\section*{Closure time of a cylindrical via with a conserved surface accelerator}

A film grows inward from the wall of a cylindrical via. The wall carries a fixed amount of a surface species that speeds up growth. As the opening shrinks, this species crowds together and the wall moves faster. The aim is the time needed to reach a chosen radius, and then the time to closure. At each stop marked \emph{Predict}, cover the lines below it and write down your own answer first.

\subsection*{1. Premises and symbols}

\begin{enumerate}
\item \textbf{Geometry.} The via is a long circular cylinder with open radius $r(t)$ and $r(0)=r_0$. Conditions are the same at every depth and at every angle. Growth from the bottom is left out of the model. Closure means $r=0$.
\item \textbf{Growth law.} The wall advances along its inward normal with speed
\begin{equation}
R=v_0+v_1\theta ,\qquad v_0>0,\quad v_1>0 .
\label{eq:rate}
\end{equation}
Here $\theta$ is the fraction of surface sites occupied by the accelerator, $v_0$ is the speed of a bare wall, and $v_0+v_1$ is the speed of a fully covered wall. Both $v_0$ and $v_1$ are constant in time.
\item \textbf{Conservation.} The accelerator is placed evenly on the wall before growth starts, with coverage $\theta_0$ and $0<\theta_0<1$. It rides on the moving surface. While $\theta<1$, none is supplied, consumed, desorbed or buried, and none moves along the axis. The number of sites per unit area, $\Gamma$, is constant.
\item \textbf{Saturation.} Coverage cannot exceed one. Once $\theta=1$, surplus accelerator leaves the growing surface and has no further effect on the rate. The coverage then stays at one until closure.
\end{enumerate}

Since the speed is the same at every angle, the opening stays circular and concentric. One function, $r(t)$, therefore describes the whole profile.

\subsection*{2. From shrinking area to rising coverage}

\paragraph{Predict.} The radius falls to half its initial value while $\theta$ is still below one. What happens to the coverage?

\paragraph{Answer.} A unit length of via has wall area $2\pi r$, so it holds $2\pi r\,\Gamma\theta$ accelerator particles. Premise 3 keeps this number equal to its initial value:
\begin{equation}
2\pi r\,\Gamma\theta=2\pi r_0\,\Gamma\theta_0
\quad\Longrightarrow\quad
\theta=\theta_0\frac{r_0}{r}.
\label{eq:coverage}
\end{equation}
Half the radius means half the area, and hence twice the coverage.

Define the scaled radius $x=r/r_0$, which starts at 1 and falls. Then $\theta=\theta_0/x$. Saturation, $\theta=1$, occurs at
\begin{equation}
x_{\mathrm s}=\theta_0 .
\label{eq:xs}
\end{equation}
The conserved stage thus covers $\theta_0\le x\le1$. The saturated stage covers $0\le x\le\theta_0$.

\subsection*{3. The equation of motion}

\paragraph{Predict.} Write $dr/dt$ in terms of $r$ alone. Which sign does it carry?

\paragraph{Answer.} Inward growth reduces the open radius, so $dr/dt=-R$. Inserting \eqref{eq:coverage} into \eqref{eq:rate} gives
\begin{equation}
\frac{dr}{dt}=-\left(v_0+v_1\theta_0\frac{r_0}{r}\right).
\label{eq:motion}
\end{equation}
Now divide by $v_0$ and measure time in units of $r_0/v_0$, the time a bare wall would need for closure:
\begin{equation}
T=\frac{v_0t}{r_0},\qquad b=\frac{v_1\theta_0}{v_0}.
\label{eq:scales}
\end{equation}
Because $dr/dt=v_0\,dx/dT$, equation \eqref{eq:motion} becomes
\begin{equation}
\frac{dx}{dT}=-\left(1+\frac{b}{x}\right)=-\frac{x+b}{x}.
\label{eq:scaled}
\end{equation}
The number $b$ is the initial accelerated part of the speed divided by the bare speed. The initial speed is therefore $v_0(1+b)$. At a later radius in the conserved stage, the speed is $v_0(1+b/x)$.

The right-hand side of \eqref{eq:scaled} is below $-1$ throughout this stage. Hence $x$ falls steadily and reaches $\theta_0$ in a scaled time shorter than $1-\theta_0$. Each radius is passed once, which allows time to be treated as a function of radius.

\subsection*{4. Integrating the conserved stage}

\paragraph{Predict.} Separate the variables in \eqref{eq:scaled}. What integral gives the time to reach $x$?

\paragraph{Answer.} Equation \eqref{eq:scaled} gives $dT=-x\,dx/(x+b)$. Integrating from the start, $x=1$ at $T=0$, and reversing the limits to absorb the minus sign,
\begin{equation}
T(x)=\int_x^1\frac{y}{y+b}\,dy .
\label{eq:integral}
\end{equation}
The numerator and denominator have equal degree, so split the fraction:
\begin{equation}
\frac{y}{y+b}=1-\frac{b}{y+b}.
\end{equation}
The first term integrates to $1-x$. The second gives $-b[\ln(1+b)-\ln(x+b)]$. Restoring the time unit,
\begin{equation}
\boxed{\,t(x)=\frac{r_0}{v_0}\left[1-x-b\ln\frac{1+b}{x+b}\right],
\qquad \theta_0\le x\le1.\,}
\label{eq:stageone}
\end{equation}

At $x=1$ the logarithm vanishes and $t=0$, as required. For $x<1$ the logarithm is positive, so the accelerator shortens the time below the bare-wall value $(r_0/v_0)(1-x)$. Differentiating the bracket gives
\begin{equation}
\frac{dT}{dx}=-1+\frac{b}{x+b}=-\frac{x}{x+b},
\end{equation}
which is the reciprocal of \eqref{eq:scaled}.

\subsection*{5. A second route, through the coverage}

The same time can be found by following $\theta$ instead of $r$. This checks both the logarithm and its coefficient.

\paragraph{Predict.} No accelerator is added, yet $\theta$ rises. What is $d\theta/dt$?

\paragraph{Answer.} The product $r\theta$ is constant. Differentiating it and using $dr/dt=-R$,
\begin{equation}
r\frac{d\theta}{dt}+\theta\frac{dr}{dt}=0
\quad\Longrightarrow\quad
\frac{d\theta}{dt}=\frac{R\,\theta}{r}.
\end{equation}
The rise is set by the curvature $1/r$ of the wall. Put $k=v_1/v_0=b/\theta_0$ and $r=r_0\theta_0/\theta$. Then
\begin{equation}
T=\theta_0\int_{\theta_0}^{\theta}\frac{ds}{s^2(1+ks)} .
\label{eq:thetaintegral}
\end{equation}
Partial fractions give
\begin{equation}
\frac{1}{s^2(1+ks)}=\frac1{s^2}-\frac{k}{s}+\frac{k^2}{1+ks}.
\end{equation}
You can confirm this by multiplying through by $s^2(1+ks)$: the right-hand side becomes $(1+ks)-ks(1+ks)+k^2s^2=1$. Integration then yields
\begin{equation}
T=1-\frac{\theta_0}{\theta}
-k\theta_0\left[\ln\frac{\theta}{\theta_0}
-\ln\frac{1+k\theta}{1+k\theta_0}\right].
\end{equation}
Now use $\theta_0/\theta=x$, $k\theta_0=b$ and $k\theta=b/x$. The bracket becomes
\begin{equation}
\ln\frac1x+\ln\frac{x(1+b)}{x+b}=\ln\frac{1+b}{x+b},
\end{equation}
and \eqref{eq:stageone} is recovered.

\subsection*{6. From saturation to closure}

\paragraph{Predict.} Can closure be found by setting $x=0$ in \eqref{eq:stageone}?

\paragraph{Answer.} No. For $x<\theta_0$ the relation $\theta=\theta_0/x$ would give a coverage above one, against premise 4. The conserved stage must stop at $x=\theta_0$, after the time
\begin{equation}
t_{\mathrm s}=\frac{r_0}{v_0}
\left[1-\theta_0-b\ln\frac{1+b}{\theta_0+b}\right].
\label{eq:ts}
\end{equation}
The remaining radius is $\theta_0r_0$. The wall crosses it at the constant speed $v_0+v_1$. Since $v_1/v_0=b/\theta_0$, this second stage lasts
\begin{equation}
t_2=\frac{\theta_0r_0}{v_0+v_1}
=\frac{r_0}{v_0}\,\frac{\theta_0^2}{\theta_0+b}.
\label{eq:t2}
\end{equation}

\paragraph{Predict.} Add the two times. Which terms outside the logarithm combine?

\paragraph{Answer.} The terms $-\theta_0$ and $\theta_0^2/(\theta_0+b)$ share the denominator $\theta_0+b$:
\begin{equation}
-\theta_0+\frac{\theta_0^2}{\theta_0+b}
=-\frac{b\,\theta_0}{\theta_0+b}.
\end{equation}
The closure time $t_{\mathrm c}=t_{\mathrm s}+t_2$ is therefore
\begin{equation}
\boxed{\,t_{\mathrm c}=\frac{r_0}{v_0}
\left\{1-b\left[\ln\frac{1+b}{\theta_0+b}
+\frac{\theta_0}{\theta_0+b}\right]\right\}.\,}
\label{eq:closure}
\end{equation}

Both stages can also be written as one integral. The coverage over the whole fill is $\theta=\theta_0/\max(x,\theta_0)$, so
\begin{equation}
t_{\mathrm c}=\frac{r_0}{v_0}\int_0^1
\frac{dy}{1+b/\max(y,\theta_0)} .
\label{eq:whole}
\end{equation}
Splitting this integral at $y=\theta_0$ returns \eqref{eq:ts} and \eqref{eq:t2}.

\subsection*{7. The weak-accelerator limit}

A bare wall closes in $r_0/v_0$. Call this the conformal reference, and write $T_{\mathrm c}=v_0t_{\mathrm c}/r_0$. The question is how $T_{\mathrm c}$ approaches 1 as $b$ becomes small.

\paragraph{Predict.} Hold $\theta_0$ fixed and let $b\to0$. Is the first correction proportional to $b$?

\paragraph{Answer.} For $u>0$,
\begin{equation}
\frac1{1+u}=1-u+\frac{u^2}{1+u},
\qquad\text{so}\qquad
1-u<\frac1{1+u}<1-u+u^2 .
\label{eq:bounds}
\end{equation}
In the conserved stage set $u=b/y$ and integrate from $\theta_0$ to 1. The three terms of the upper bound give
\begin{equation}
1-\theta_0,\qquad
-b\ln\frac1{\theta_0},\qquad
b^2\left(\frac1{\theta_0}-1\right).
\end{equation}
In the saturated stage set $u=b/\theta_0$ and multiply by the scaled distance $\theta_0$. The three terms are then $\theta_0$, $-b$ and $b^2/\theta_0$. Adding the stages,
\begin{equation}
T_1<T_{\mathrm c}<T_1+b^2\left(\frac{2}{\theta_0}-1\right),
\qquad
T_1=1-b\left(1+\ln\frac1{\theta_0}\right).
\label{eq:weak}
\end{equation}
The gap between the bounds is of order $b^2$ at fixed $\theta_0$. The first correction is therefore linear in $b$. In its coefficient, the 1 comes from the saturated stage and the logarithm from the conserved stage.

\paragraph{Predict.} Now hold $b$ fixed and raise $\theta_0$. Does closure come sooner or later?

\paragraph{Answer.} Differentiate \eqref{eq:closure} at fixed $b$:
\begin{equation}
\frac{\partial T_{\mathrm c}}{\partial\theta_0}
=b\left[\frac1{\theta_0+b}-\frac{b}{(\theta_0+b)^2}\right]
=\frac{b\,\theta_0}{(\theta_0+b)^2}>0 .
\label{eq:slope}
\end{equation}
Closure comes later. Fixed $b$ means fixed $v_1\theta_0$, so a higher initial coverage goes with a smaller $v_1$. It also brings saturation at a larger radius, which ends the acceleration earlier.

Since $T_{\mathrm c}$ rises with $\theta_0$, its limits at $\theta_0\to0$ and $\theta_0\to1$ enclose every case:
\begin{equation}
1-b\ln\frac{1+b}{b}<T_{\mathrm c}<\frac1{1+b},
\qquad 0<\theta_0<1 .
\label{eq:envelope}
\end{equation}
As $b\to0$, both $b\ln(1+b)$ and $b\ln b$ vanish, so both ends tend to 1. Closure thus approaches the conformal time for any initial coverage between zero and one, even if that coverage changes as $b$ is reduced.

\subsection*{8. Numerical illustration: a model copper via}

Take a model copper fill with given initial radius $r_0=50$ nm and given accelerator strength $b=0.1$. The bare-wall speed is assumed to be $v_0=0.1$ nm/s, and the initial coverage is assumed to be $\theta_0=0.5$. The resulting times belong to this model.

\paragraph{Predict.} Before calculating, find the radius at which the coverage reaches one, and the speed from there on.

\paragraph{Answer.} Equation \eqref{eq:xs} gives the radius $\theta_0r_0=25$ nm. The definition of $b$ gives $v_1=bv_0/\theta_0=0.0200$ nm/s, so the saturated wall moves at 0.120 nm/s.

The time unit is $r_0/v_0=500$ s. From \eqref{eq:ts}, the conserved stage lasts
\begin{equation}
t_{\mathrm s}=220\ \mathrm{s},
\end{equation}
and from \eqref{eq:t2}, the saturated stage lasts
\begin{equation}
t_2=208\ \mathrm{s}.
\end{equation}
The course of the fill, with one intermediate radius chosen at $x=0.75$, is:

\begin{center}
\begin{tabular}{lcccc}
Point & $r$ (nm) & $\theta$ & $R$ (nm/s) & $t$ (s)\\
\hline
Start & 50 & 0.5 & 0.110 & 0\\
Intermediate & 37.5 & 0.667 & 0.113 & 112\\
Saturation & 25 & 1 & 0.120 & 220\\
Closure & 0 & 1 & 0.120 & 428
\end{tabular}
\end{center}

At closure, the table lists the values approached as $r\to0$. The total is
\begin{equation}
t_{\mathrm c}=t_{\mathrm s}+t_2=428\ \mathrm{s},
\end{equation}
which is 14.4 per cent shorter than the conformal reference.

Two checks place this result. With the chosen coverage, \eqref{eq:weak} requires a closure time between 415 s and 430 s. With any initial coverage between zero and one, but the same $r_0$, $v_0$ and $b$, \eqref{eq:envelope} requires a time between 380 s and 455 s. The calculated time lies inside both intervals.

As $b$ grows, the closure time falls ever more slowly, while the linear estimate $T_1$ keeps its initial slope and eventually drops below even the lower limit in \eqref{eq:envelope}. The figure shows $T_{\mathrm c}$ and $T_1$ against $b$ at fixed $\theta_0=0.5$, together with the two limits in \eqref{eq:envelope}. The vertical line marks the model via, $b=0.1$.

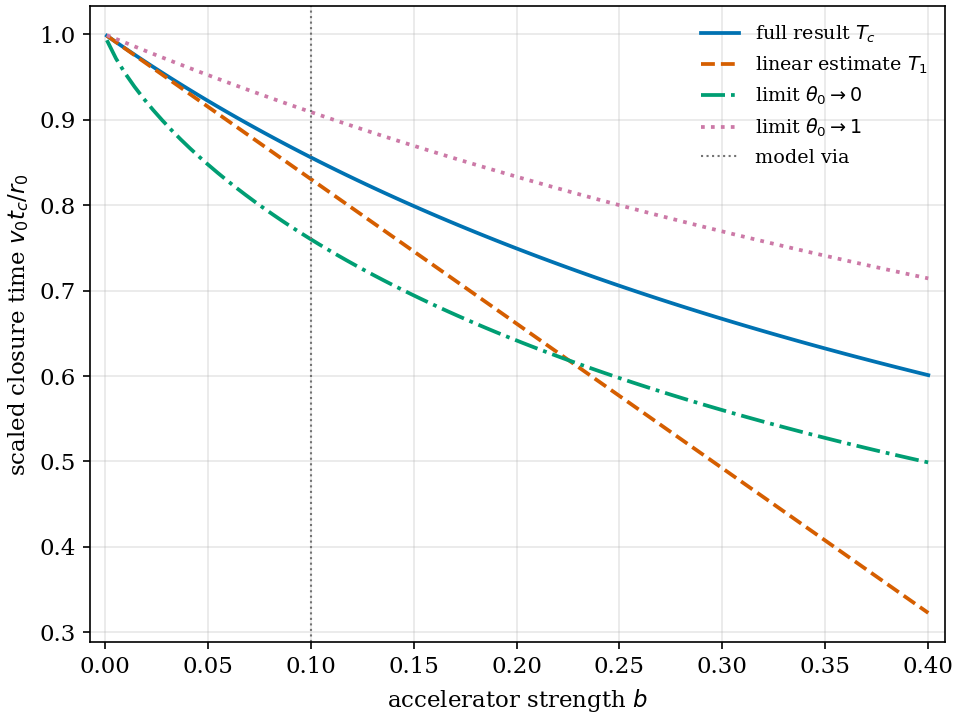

